# The natural length of a gated thin film, from three basis functions

A model thin-film transistor has an amorphous InGaZnO channel of thickness $t_s$ = 10 nm on an Al₂O₃ gate oxide of thickness $t_{ox}$ = 10 nm. How far does the potential of the source and drain reach into the channel? Three polynomials in the depth coordinate are enough to obtain an estimate in closed form.

## 1. Premises and conventions

- $x$ runs along the channel from source ($x=0$) to drain ($x=L$). $y$ runs into the film from the oxide interface ($y=0$) to the back surface ($y=t_s$).
- The film holds a uniform fixed charge density $\rho$ and no mobile charge for $0<x<L$. Ionised donors of density $N_D$ give $\rho=+qN_D$, with $q>0$.
- Oxide and interfaces are free of charge. The potential is linear across the oxide, and the normal field at the back surface is zero.
- $\phi$ is the electrostatic potential, and $\phi_s(x)=\phi(x,0)$. The zero of $\phi$ is the front-surface potential at the source end.
- $V_{FB}$ is the gate voltage at which the oxide field vanishes when $\phi_s=0$. On the scale of $\phi$, the gate side of the oxide then sits at $U=V_G-V_{FB}$.
- $\varepsilon_s$ and $\varepsilon_{ox}$ are absolute permittivities, and $C_{ox}=\varepsilon_{ox}/t_{ox}$ is a capacitance per area.

Poisson's equation in the film is

$$\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}=-\frac{\rho}{\varepsilon_s}.$$

## 2. The smallest model: $1$, $\eta$, $\eta^2$

With $\eta=y/t_s$, write

$$\phi(x,y)=a_0(x)+a_1(x)\,\eta+a_2(x)\,\eta^2,\qquad a_0=\phi_s .$$

**Stop and predict.** Three coefficients need three conditions at each $x$. Which three do the premises supply?

**Answer.** Define $r=C_{ox}t_s/\varepsilon_s$.

1. The normal displacement is continuous at the front, $\varepsilon_s\,\partial_y\phi=C_{ox}(\phi_s-U)$, so $a_1=r(a_0-U)$.
2. The field is zero at the back, so $a_1+2a_2=0$.
3. Poisson's equation is imposed at $y=0$, so $2a_2=-S$ with $S=t_s^2\left(\phi_s''+\rho/\varepsilon_s\right)$.

In matrix form,

$$\begin{pmatrix}-r&1&0\\0&1&2\\0&0&2\end{pmatrix}\begin{pmatrix}a_0\\a_1\\a_2\end{pmatrix}=\begin{pmatrix}-rU\\0\\-S\end{pmatrix}.$$

**Stop and predict.** The matrix is triangular. Solve from the bottom row upwards. What is $a_0$?

**Answer.** $a_2=-S/2$, $a_1=S$ and $a_0=U+S/r$. Since $a_0=\phi_s$, the last result reads

$$\phi_s=U+\frac{t_s^2}{r}\left(\phi_s''+\frac{\rho}{\varepsilon_s}\right).$$

The prefactor $t_s^2/r$ is the square of a length. Naming it $\lambda^2$ and collecting the constants gives

$$\boxed{\;\phi_s''-\frac{\phi_s-\phi_L}{\lambda^2}=0,\qquad \lambda=\sqrt{\frac{\varepsilon_s t_s t_{ox}}{\varepsilon_{ox}}},\qquad \phi_L=V_G-V_{FB}+\frac{\rho\,t_s}{C_{ox}}\;}$$

For donors the last term is $+qN_Dt_s/C_{ox}$. For a film with ionised acceptors of density $N_A$, $\rho=-qN_A$ and

$$\phi_L=V_G-V_{FB}-\frac{qN_At_s}{C_{ox}}.$$

The charge moves $\phi_L$ and leaves $\lambda$ unchanged.

## 3. Solving along the channel

Take zero drain bias and equal ends, $\phi_s(0)=\phi_s(L)=0$.

**Stop and predict.** The solutions of the boxed equation are $\phi_L$ plus exponentials $e^{\pm x/\lambda}$. Which combination respects the mirror symmetry about $x=L/2$?

**Answer.** The hyperbolic cosine centred at $L/2$, scaled to meet the end values:

$$\phi_s(x)=\phi_L\left[1-\frac{\cosh\big((x-L/2)/\lambda\big)}{\cosh\big(L/2\lambda\big)}\right].$$

At mid-channel the potential differs from $\phi_L$ by

$$\Delta=\phi_s(L/2)-\phi_L=-\frac{\phi_L}{\cosh(L/2\lambda)}.$$

For negative $\phi_L$ the channel is a barrier for electrons, and $\Delta>0$ lowers that barrier. The fraction $\Delta/|\phi_L|$ is a function of $L/\lambda$ and tends to zero as $L/\lambda\to\infty$.

## 4. Numbers

The assumed parameters of the model are relative permittivities of 10 for the film and 8 for the oxide, and a donor density of 10¹⁷ cm⁻³. The gate is set to $V_G-V_{FB}$ = −0.5 V.

**Stop and predict.** Both layers have the same thickness. Will $\lambda$ be larger or smaller than that thickness?

**Answer.** Larger, because $\varepsilon_s>\varepsilon_{ox}$: $\lambda$ = 11.2 nm. The donor term is 22.6 mV, which gives $\phi_L$ = −0.477 V.

| $L$ (nm) | $L/\lambda$ | $\phi_s(L/2)$ (V) | $\Delta$ (mV) |
|---|---|---|---|
| 30 | 2.68 | −0.244 | 234 |
| 60 | 5.37 | −0.412 | 64.9 |
| 120 | 10.7 | −0.473 | 4.46 |

The three coefficients can now be read off at mid-channel for $L$ = 60 nm: $a_0$ = −0.412 V, $a_1$ = 0.0701 V and $a_2$ = −0.0350 V. Their sum is the back-surface potential, −0.377 V. It lies above the front-surface value, so the potential energy of an electron at mid-channel is lower at the back.

## 5. Comparison with the general statement

**Any end potentials.** The elimination in section 2 did not use the values at source and drain. The boxed equation therefore holds in this model for every pair of end potentials. The hyperbolic cosine is its solution for equal ends.

**Poisson's equation below the surface.** The three conditions impose Poisson's equation at $y=0$.

**Stop and predict.** What is left over at depth $y$?

**Answer.** Substituting the parabola gives

$$\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}+\frac{\rho}{\varepsilon_s}=r\,\phi_s''\left(\eta-\frac{\eta^2}{2}\right).$$

The remainder vanishes at the front surface. It vanishes at every depth where $\phi_s''=0$, so the long-channel state $\phi_s=\phi_L$ solves the full equation. Where $\phi_s''\neq0$, the remainder grows in magnitude towards the back and reaches $r\phi_s''/2$ there.

**The decay length without the parabola.** Subtract the long-channel state from $\phi$. The difference $u$ obeys Laplace's equation, with zero normal field at the back and $\varepsilon_s\partial_yu=C_{ox}u$ at the front. A decaying solution is

$$u=\cos\big(k(t_s-y)\big)\,e^{-kx}.$$

**Stop and predict.** Which condition fixes $k$?

**Answer.** The front condition. With $\theta=kt_s$ it becomes

$$\theta\tan\theta=r=\frac{t_s^2}{\lambda^2}.$$

The root with $0<\theta<\pi/2$ decays most slowly. Dividing $1/k=t_s/\theta$ by $\lambda=t_s/\sqrt r$ gives

$$\frac{1/k}{\lambda}=\sqrt{\frac{\tan\theta}{\theta}}.$$

Because $\tan\theta>\theta$ on this interval, $1/k$ exceeds $\lambda$. The same inequality gives $\theta^2<r$, so $\theta\to0$ as $r\to0$, and the ratio tends to 1. The parabola thus gives the decay length of the two-dimensional problem in the limit $\varepsilon_{ox}t_s\ll\varepsilon_st_{ox}$.

In the present model $r$ = 0.800, $\theta$ = 0.791 and $1/k$ = 12.6 nm, which is 1.13 times $\lambda$.

The two decay lengths nearly coincide for the thinnest films and separate as the film thickens, with $1/k$ above $\lambda$ throughout. They are plotted against $t_s$ for a fixed oxide thickness of 10 nm and relative permittivities of 10 for the film and 8 for the oxide.

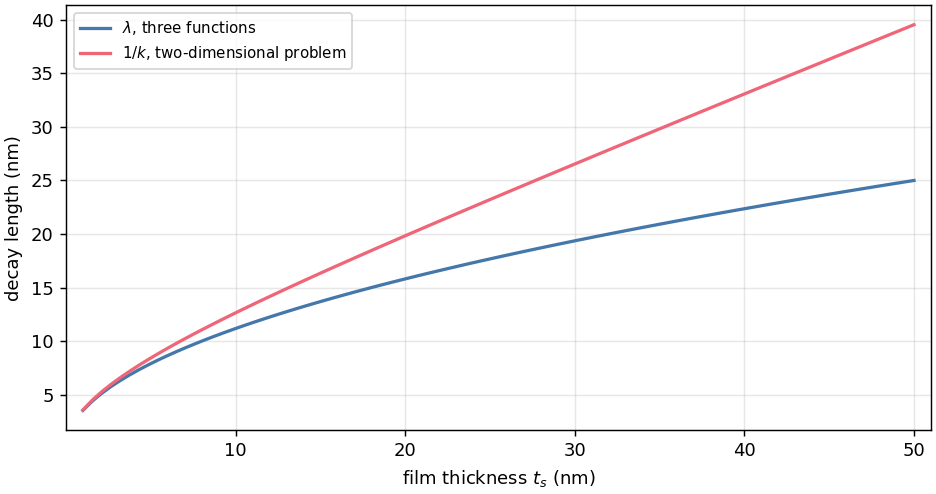

## 6. Check yourself

What channel length keeps $\Delta$ at 5 % of $|\phi_L|$ in the three-function model?

**Answer.** Setting $1/\cosh(L/2\lambda)=f$ gives

$$L=2\lambda\,\operatorname{arcosh}(1/f),$$

which is 82.5 nm, or 7.38 natural lengths. At fixed $f$ this length scales as $\sqrt{t_st_{ox}}$, so halving both thicknesses halves it.